## The angle of maximum sputter yield in a two-layer model

The sputter yield $Y(\theta)$ is the mean number of target atoms ejected per incident ion. The angle $\theta$ between the beam and the surface normal lies in the range $0\le\theta<\pi/2$. Write

$$x=\frac{1}{\cos\theta},\qquad y=\frac{Y(\theta)}{Y(0)} .$$

Since $dx/d\theta=x\tan\theta$ is positive for $0<\theta<\pi/2$, the variable $x$ rises monotonically from 1 to infinity, and a maximum in $x$ is a maximum in $\theta$. The Yamamura form of the angular dependence is

$$y=x^{f}\exp[-S(x-1)], \tag{1}$$

with positive constants $f$ and $S$. We derive the case $f=1$ from a target with two layers, locate its peak, and obtain from it the peak for any other $f$.

### The model

The target has a flat surface. Its atoms are placed independently and at random with number density $n$. Four premises fix the fate of an ion.

1. The ion moves along a straight line, and its collision cross-sections are constant along that line.
2. In an outer layer of thickness $a$, a collision with cross-section $\sigma_r$ returns the ion to the vacuum and ejects no atom.
3. In an inner layer of thickness $b$, each collision with cross-section $\sigma_e$ ejects $\nu$ atoms on average, independently of $\theta$. The ion continues on its line, and the ejected atoms cross the outer layer freely.
4. Below the inner layer the ion comes to rest without ejecting further atoms.

Along a path of length $\ell$, the ion collides with the atoms whose centres lie in a tube of volume $\sigma\ell$, where $\sigma$ is the relevant cross-section. For independently placed atoms their number has a Poisson distribution with mean $n\sigma\ell$. The path lengths in the two layers are $ax$ and $bx$, so the two means are $Sx$ and $\mu x$, with

$$S=n\sigma_r a,\qquad \mu=n\sigma_e b .$$

The ion reaches the inner layer if its tube through the outer layer is empty. The probability of this is

$$P=e^{-Sx}. \tag{2}$$

An ion that arrives makes $k$ collisions in the inner layer with probability

$$p_k=\frac{(\mu x)^k}{k!}\,e^{-\mu x},\qquad \sum_{k=0}^{\infty}k\,p_k=\mu x .$$

The two layers contain different atoms, so their collision numbers are independent and the yield is a product:

$$Y(\theta)=P\,\nu\sum_{k=0}^{\infty}k\,p_k=\nu\mu\,x\,e^{-Sx}. \tag{3}$$

At normal incidence $Y(0)=\nu\mu e^{-S}$. Dividing by this value removes $\nu$ and $\mu$ and leaves

$$y_1(x;S)=x\,e^{-S(x-1)}, \tag{4}$$

which is Eq. (1) with $f=1$. Tilting the beam lengthens both paths. The longer inner path supplies the factor $x$, and the longer outer path supplies the exponential loss.

### The peak of the model

Differentiation of Eq. (4) gives

$$\frac{dy_1}{dx}=(1-Sx)\,e^{-S(x-1)} .$$

The derivative is positive for $x<1/S$ and negative for $x>1/S$. If $S\ge1$, the yield falls over the whole range $x>1$ and is largest at normal incidence. If $0<S<1$, there is a single maximum at oblique incidence:

$$\cos\theta_{\max}=S,\qquad \frac{Y_{\max}}{Y(0)}=\frac{e^{S-1}}{S}. \tag{5}$$

At this angle $Sx=1$. The tube through the outer layer then holds one atom on average, and the fraction of ions that reach the inner layer is $1/e$. The inner layer sets the scale of the yield but has no influence on the angle of the peak.

### Comparison with the general form

A change in premise 3 produces other exponents. Suppose that the mean number of ejected atoms is proportional to the number of distinct groups of $f$ collisions in the inner layer, with $f$ a positive integer. Among $k$ collisions there are $\binom{k}{f}$ such groups, and

$$\sum_{k=f}^{\infty}\binom{k}{f}p_k=\frac{(\mu x)^f}{f!}\,e^{-\mu x}\sum_{j=0}^{\infty}\frac{(\mu x)^j}{j!}=\frac{(\mu x)^f}{f!},$$

where $j=k-f$. Multiplication by Eq. (2) and normalisation at $x=1$ give Eq. (1). We call $f=1$ the single-collision model and $f=2$ the pair model.

For any real $f>0$, whether or not it is an integer, Eq. (1) is a power of the single-collision curve:

$$x^f e^{-S(x-1)}=\left[x\,e^{-(S/f)(x-1)}\right]^f=\left[y_1(x;S/f)\right]^f . \tag{6}$$

Raising a positive function to a positive power leaves the position of its maximum unchanged. We may therefore replace $S$ by $S/f$ in Eq. (5) and raise the peak height to the power $f$. For $f>S>0$ the result is

$$\boxed{\;\cos\theta_{\max}=\frac{S}{f},\qquad \frac{Y_{\max}}{Y(0)}=\left(\frac{f}{S}\right)^{f}e^{S-f}\;} \tag{7}$$

For $S\ge f$ the yield is largest at normal incidence. Direct differentiation confirms the position of the peak: $d\ln y/dx=f/x-S$ vanishes at $x=f/S$, and the second derivative $-f/x^2$ is negative. The condition $Sx=1$ of the single-collision model has become $Sx=f$, so the fraction of ions that pass the outer layer at the peak is $e^{-f}$.

Equation (7) can be inverted. With $c=\cos\theta_{\max}$ and $R=Y_{\max}/Y(0)$ it reads $\ln R=f\,(c-1-\ln c)$. The bracket vanishes at $c=1$ and has the negative derivative $1-1/c$ for $0<c<1$, so it is positive in that interval. Hence

$$f=\frac{\ln R}{c-1-\ln c},\qquad S=fc. \tag{8}$$

In the single-collision model the angle of the peak fixes its relative height. In the general form the two can be chosen independently, and each pair of values with $0<c<1$ and $R>1$ determines one pair $f$, $S$.

For example, suppose that a yield curve peaks at 80° with $R$ = 5. The single-collision model with its peak at that angle has $R$ = 2.52 and cannot reproduce the curve. Equation (8) matches both angle and height with $f$ = 1.74 and $S$ = 0.302.

### Numbers for a model lamella

Let the target stand for a Si lamella milled by Ga⁺ ions of 30 keV. The ion species and energy enter through the cross-sections and $\nu$. All target and collision parameters are assumed, so the results are those of the model. We take $n$ = 50 nm⁻³, an outer layer with $a$ = 0.3 nm and $\sigma_r$ = 0.02 nm², and an inner layer with $b$ = 1 nm, $\sigma_e$ = 0.03 nm² and $\nu$ = 2.

These values give $S$ = 0.300 and $\mu$ = 1.50. The single-collision model has $Y(0)$ = 2.22 atoms per ion. By Eq. (5) its yield peaks at 72.5°, where it is 3.68 atoms per ion, or 1.66 times the value at normal incidence. With the same outer layer, Eq. (7) places the peak of the pair model at the larger angle of 81.4°, with the larger relative height 8.12.

| $\theta$ (degrees) | $x$ | $P$ | $y$ for $f=1$ | $y$ for $f=2$ |
|---|---|---|---|---|
| 0 | 1 | 0.741 | 1 | 1 |
| 60 | 2 | 0.549 | 1.48 | 2.96 |
| 72.5 | 3.33 | 0.368 | **1.66** | 5.52 |
| 81.4 | 6.67 | 0.135 | 1.22 | **8.12** |
| 85 | 11.5 | 0.0320 | 0.496 | 5.69 |
| 88 | 28.7 | 1.85 × 10⁻⁴ | 0.00715 | 0.205 |

The bold entries are the two maxima.

The angle $\theta$ runs from normal to grazing incidence in the plot of the relative yield $y$ for both models, with the outer layer fixed at $S$ = 0.300. Each curve rises while the gain from the longer inner path outweighs the loss in the outer layer, peaks where $Sx=f$, and then drops towards zero as ever fewer ions reach the inner layer. The single-collision model has a low, broad maximum at 72.5°, and the pair model a higher, narrower one at 81.4°.

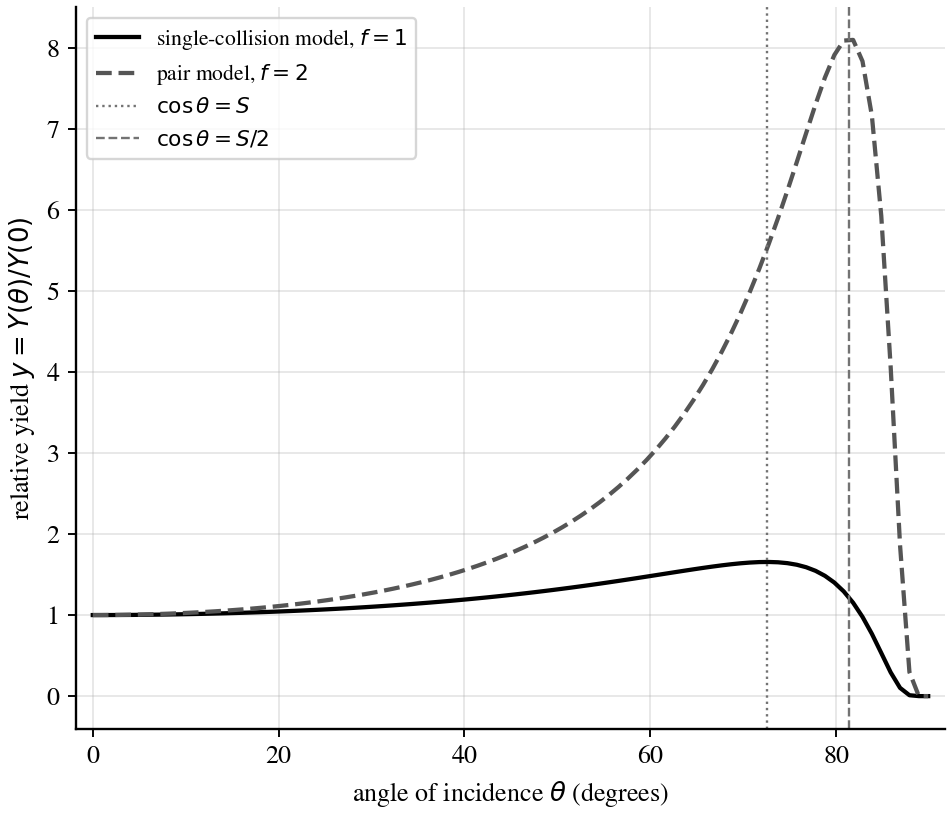

### Yield and removed thickness

Let a flat face receive a dose $\Phi$, counted per unit area perpendicular to the beam. Assume that the two layers re-form as the surface recedes, that no atoms are redeposited, and that implanted ions add no volume. A unit area of the face receives $\Phi\cos\theta$ ions. The thickness $t$ removed along the normal and the displacement $h$ of the face along the beam are then

$$t=\frac{\Phi\,Y\cos\theta}{n},\qquad h=\frac{t}{\cos\theta}=\frac{\Phi\,Y}{n}. \tag{9}$$

The displacement $h$ peaks at the angle given by Eq. (7). The thickness obeys

$$\frac{t(\theta)}{t(0)}=x^{f-1}e^{-S(x-1)},$$

whose logarithmic derivative is $(f-1)/x-S$. It has an oblique maximum at $\cos\theta=S/(f-1)$ if $f-1>S$, and otherwise falls monotonically with angle. In the pair model with the assumed outer layer, $t$ thus peaks at 72.5°, before the yield does. In the single-collision model $t$ is largest at normal incidence.

For a dose of 10¹⁷ cm⁻², the single-collision model gives $t=h$ = 44.4 nm at normal incidence. At the angle of maximum yield, $h$ has risen to 73.6 nm while $t$ has fallen to 22.1 nm. A lamella sidewall struck at 85° from its normal is thinned by 1.92 nm.